# Preisach density from first-order reversal curves: scaling, limits and crossovers

## Premises and the density formula

A ferroelectric film is modelled as a set of independent, rate-independent hysterons. Each has output $+1$ or $-1$, switches up when the rising field reaches $U$, and switches down when the falling field reaches $V$, with $V<U$. The density $\rho(V,U)$ is the polarization carried per unit area of the $(V,U)$ plane. It vanishes for $V>U$, and its integral is the saturation polarization $P_s$.

A first-order reversal curve starts at positive saturation, falls to the reversal field $E_r$, and is then recorded at rising field $E>E_r$. On the way down, hysterons with $V>E_r$ switch to $-1$. On the way up, those with $U<E$ return to $+1$. The hysterons still down have $V>E_r$ and $U>E$. Each of them lowers the polarization by twice its weight, so

$$P(E_r,E)=P_s+f(E)-2\int_E^{\infty}dU\int_{E_r}^{U}dV\,\rho(V,U).$$

Here $f(E)$ is a reversible response that depends on the present field alone. Differentiation with respect to $E_r$ removes $f$ and turns the inner integral into $-\rho(E_r,U)$. Differentiation with respect to $E$ then acts on the lower limit of the outer integral:

$$\boxed{\rho(E_r,E)=-\frac12\,\frac{\partial^2P}{\partial E_r\,\partial E},\qquad E>E_r.}$$

The coordinates $c=(E-E_r)/2$ and $b=(E+E_r)/2$ are the half-width and the centre of a hysteron's loop. Below, $\rho$ remains a density per $dE_r\,dE$; a density per $db\,dc$ would be $2\rho$.

## A model film with split peaks

The setting is a model of a pristine Hf$_{0.5}$Zr$_{0.5}$O$_2$ film with two switching peaks. Two equal populations have mean half-width $E_c$ and opposite bias fields $\pm E_b$. Within each population, $U$ and $V$ have independent Gaussian spreads of standard deviation $\sigma$. For $E>E_r$,

$$\rho=\frac{P_0}{4\pi\sigma^2}\,e^{-(c-E_c)^2/\sigma^2}\left[e^{-(b-E_b)^2/\sigma^2}+e^{-(b+E_b)^2/\sigma^2}\right].$$

The amplitude $P_0$ would be the saturation polarization if no part of the Gaussians were cut off at $V=U$.

All parameters are assumed:

| Assumed parameter | Value |
|---|---|
| amplitude $P_0$ | 0.2 C/m² |
| mean half-width $E_c$ | 0.1 V/nm |
| bias field $E_b$ | 0.04 V/nm |
| spread $\sigma$ | 0.02 V/nm |
| noise $\delta$ of one polarization reading (standard deviation) | 0.0002 C/m² |
| film thickness $d$ | 10 nm |

For conversion, 1 V/nm is 10 MV/cm and 1 C/m² is 100 µC/cm². The numbers below belong to this model.

## Dimensional analysis

Polarization and field are the two independent dimensions. Let $h$ be the field step used for both $E_r$ and $E$. The estimated density then has the form

$$\rho_{\rm est}=\frac{P_0}{\sigma^2}\,F\!\left(\frac{E_r}{\sigma},\frac{E}{\sigma};\,\kappa,\beta,\eta,q\right),$$

$$\kappa=\frac{E_c}{\sigma},\quad \beta=\frac{E_b}{\sigma},\quad \eta=\frac h\sigma,\quad q=\frac{\delta}{P_0}.$$

These four ratios control truncation, peak splitting, resolution and noise. In the model film, $\kappa=$ 5, $\beta=$ 2 and $q=$ 0.00100.

Thickness enters through the conversion to voltage. For a uniform field, a voltage is $Ed$, so the density per squared voltage is $\rho/d^2$. At a fixed field distribution, voltage steps scale as $d$ and the voltage-plane density as $d^{-2}$.

## Half-width against spread: $\kappa$

The total weight is the part of the Gaussian with $c>0$:

$$\frac{P_s}{P_0}=\frac{1}{\sqrt\pi}\int_0^\infty e^{-(x-\kappa)^2}dx=\frac{1+\operatorname{erf}\kappa}{2}.$$

The two limits are

$$\frac{P_s}{P_0}\simeq\frac12+\frac{\kappa}{\sqrt\pi}\quad(\kappa\ll1),\qquad
\frac{P_s}{P_0}\simeq1-\frac{e^{-\kappa^2}}{2\sqrt\pi\,\kappa}\quad(\kappa\gg1).$$

The small-$\kappa$ line reaches the upper plateau at $\kappa=\sqrt\pi/2$, which marks the crossover. In the model film the missing fraction is 7.69 × 10⁻¹³, so $P_0$ can serve as the saturation polarization at the precision of the numbers printed here.

## Bias against spread: $\beta$

### When the density has two maxima

The maxima lie on $c=E_c$. With $y=b/\sigma$, setting the derivative along $b$ to zero gives

$$y=\beta\tanh(2\beta y).$$

The right side has slope $2\beta^2$ at the origin and is concave for $y>0$. A nonzero pair of solutions therefore exists when $2\beta^2>1$. The crossover from one maximum to two is

$$E_b=\frac{\sigma}{\sqrt2}.$$

Just above it, the cubic term of the hyperbolic tangent fixes the positions. Far above it, the exponential tail does:

$$|y|\simeq\sqrt{\tfrac32(2\beta^2-1)}\quad(\beta^2\to\tfrac12^+),\qquad
|y|\simeq\beta\left(1-2e^{-4\beta^2}\right)\quad(\beta\gg1).$$

The density midway between the populations is $P_0e^{-\beta^2}/(2\pi\sigma^2)$. For small $\beta$ this is the single maximum, lowered by the relative amount $\beta^2$ to leading order. For large $\beta$ it is a valley between two peaks of height close to $P_0/(4\pi\sigma^2)$.

### When the switching current has two maxima

On the rising branch from negative saturation, the switching part of $dP/dE$ is $2\int_{-\infty}^{E}\rho\,dE_r$. For $\kappa\to\infty$ at fixed $\beta$, the cut at $V=U$ drops out near the peaks, and

$$\frac{dP}{dE}\propto e^{-(E-E_c-E_b)^2/(2\sigma^2)}+e^{-(E-E_c+E_b)^2/(2\sigma^2)}.$$

Its curvature at $E=E_c$ changes sign at $E_b=\sigma$. Hence in the range

$$\frac{\sigma}{\sqrt2}<E_b<\sigma$$

the reversal-curve density has two maxima while the major-loop current has one. The reason is that $b$ is the mean of two independently spread thresholds. Its standard deviation is $\sigma/\sqrt2$, while the population centres remain at $\pm E_b$.

In the model film the two crossovers lie at bias fields of 0.0141 V/nm for the density and 0.02 V/nm for the current. The assumed $E_b$ exceeds both, so both quantities are split. The valley has 0.0366 of the density found at $b=E_b$.

## Field step against spread: $\eta$

Replace the mixed derivative by a difference over a square cell of side $h$, centred at $(E_r,E)$:

$$\rho_h=-\frac{P_{++}-P_{+-}-P_{-+}+P_{--}}{2h^2}.$$

The first sign denotes a shift of $E_r$ by $\pm h/2$, the second a shift of $E$ by $\pm h/2$. Integrating the boxed formula over the cell shows that, without noise, $\rho_h$ is the cell average of $\rho$. The whole cell must lie in $E>E_r$. At a population centre this requires $h<2E_c$.

Consider one isolated population, with peak density $P_0/(4\pi\sigma^2)$. The ratio of the cell average at its centre to this peak is

$$g(\eta)=\frac{2\pi}{\eta^2}\operatorname{erf}^2\!\left(\frac{\eta}{2\sqrt2}\right).$$

The limits follow from the series and the tail of the error function:

$$g\simeq1-\frac{\eta^2}{12}+\frac{7\eta^4}{1440}\quad(\eta\ll1),$$

$$g\simeq\frac{2\pi}{\eta^2}\left[1-\frac{4\sqrt2}{\sqrt\pi\,\eta}e^{-\eta^2/8}\right]\quad(\eta\gg1).$$

A small step resolves the peak. A large step counts the weight of the population and spreads it over the area $h^2$. The leading terms meet at

$$h=\sqrt{2\pi}\,\sigma,$$

which is 0.0501 V/nm in the model film. There $g=$ 0.624.

A second crossover occurs when the cell reaches the centre of the other population. The centres differ by $2E_b$ along each field axis, so this happens at $h=4E_b$, or 0.160 V/nm here. For $E_b\gg\sigma$, half of the other population then lies inside the cell limits along each axis, and one quarter of its weight is included.

## Noise against polarization: $q$

Let the four readings in a cell have independent errors of zero mean and standard deviation $\delta$. Their combination has standard deviation $2\delta$, so $\rho_h$ has standard deviation $\delta/h^2$. Relative to the isolated peak this is $4\pi q/\eta^2$. The relative mean-square error is

$$M(\eta)=\left[1-g(\eta)\right]^2+\left(\frac{4\pi q}{\eta^2}\right)^2.$$

### Small noise

With $1-g\simeq\eta^2/12$, the minimum occurs where smoothing error and noise are equal:

$$h_{\rm opt}\simeq\sigma(48\pi q)^{1/4},\qquad \sqrt{M_{\min}}\simeq\sqrt{\frac{2\pi q}{3}}.$$

The next term of $g$ gives the leading correction. With $x_0=\sqrt{48\pi q}$, the condition $dM/d\eta=0$ becomes $\eta^8(1-7\eta^2/40)\simeq x_0^4$, and therefore

$$h_{\rm opt}\simeq\sigma\sqrt{x_0}\left(1+\frac{7x_0}{320}\right).$$

Averaging $N$ independent repeats replaces $\delta$ by $\delta/\sqrt N$. The best step then falls as $N^{-1/8}$ and the error as $N^{-1/4}$. Halving the error takes 16 times as many repeats.

### Large noise

For $\eta\gg1$, insert $g\simeq2\pi/\eta^2$. Then $M$ is quadratic in $1/\eta^2$, with its minimum at

$$\eta^2=2\pi(1+4q^2),\qquad M_{\min}=\frac{4q^2}{1+4q^2}.$$

For $q\gg1$ this gives $h_{\rm opt}\simeq\sqrt{8\pi}\,q\,\sigma\,[1+1/(8q^2)]$, and the relative error tends to 1 as $1-1/(8q^2)$. This limit presumes that $\kappa$ and $\beta$ are large enough for the cell to stay in $E>E_r$ and to exclude the other population.

Equating the leading small-noise and large-noise steps gives the crossover

$$q=\left(\frac{3}{4\pi}\right)^{1/3},$$

which is 0.620. The model film lies on the small-noise side.

## Numbers for the model film

| Quantity | Value |
|---|---|
| density at $c=E_c$, $b=E_b$ | 39.8 C/m² per (V/nm)² |
| best step, leading formula | 0.0125 V/nm |
| best step, with leading correction | 0.0126 V/nm |
| best step, numerical minimum of $M$ | 0.0126 V/nm |
| numerical best step as a voltage | 0.126 V |
| relative error, leading formula | 4.58 % |
| relative error, numerical minimum | 4.52 % |

At the numerical best step, the other population adds a fraction 1.85 × 10⁻⁷ to the cell average at the first population's centre. This supports the use of the isolated-peak result for the assumed parameters.

Which error limits the measured peak density at a given field step? The plot shows the relative error $\sqrt{M}$ at the centre of an isolated population and its two contributions against $h$, with $\sigma=$ 0.02 V/nm and $q=$ 0.00100 held fixed. Noise dominates at small steps and smoothing at large ones, and the total is smallest close to where the two contributions cross.

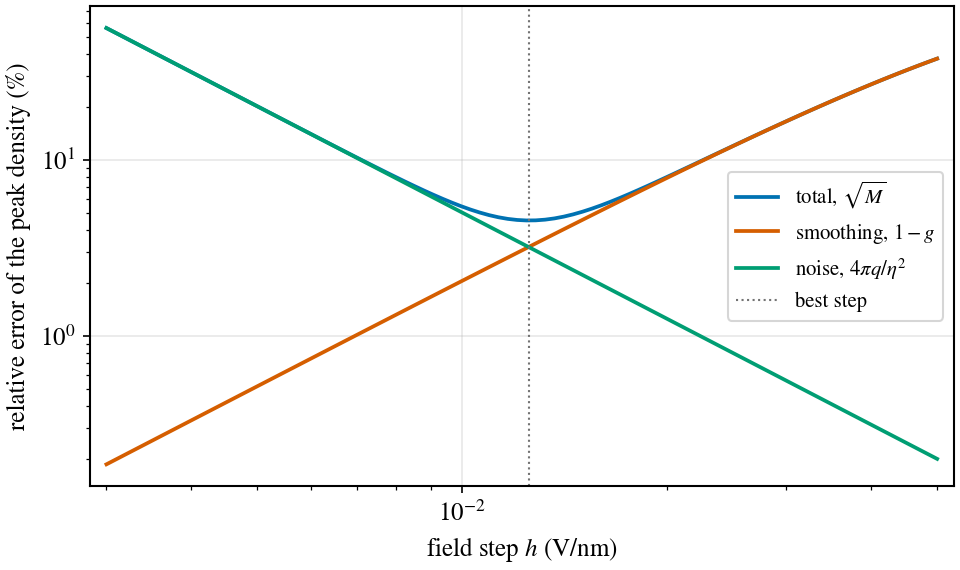

## Regimes at a glance

| Ratio | Small regime | Crossover | Large regime |
|---|---|---|---|
| $\kappa=E_c/\sigma$ | $P_s\to P_0/2$ | $\sqrt\pi/2$ | $P_s\to P_0$ |
| $\beta=E_b/\sigma$, density | one maximum | $1/\sqrt2$ | two maxima |
| $\beta=E_b/\sigma$, current at $\kappa\to\infty$ | one maximum | 1 | two maxima |
| $\eta=h/\sigma$, isolated peak | peak resolved | $\sqrt{2\pi}$ | average falls as $\eta^{-2}$ |
| $q=\delta/P_0$, isolated peak | $h_{\rm opt}\propto q^{1/4}$ | $(3/4\pi)^{1/3}$ | $h_{\rm opt}\propto q$ |

Setting up a measurement within this model takes three steps. First, estimate $\sigma$ from a preliminary density map. Next, obtain $q$ from repeated readings and the saturation polarization. Then choose $h$ from the small-noise formula and check that it lies below $\sqrt{2\pi}\,\sigma$, $4E_b$ and $2E_c$. The best step of the model film passes all three checks.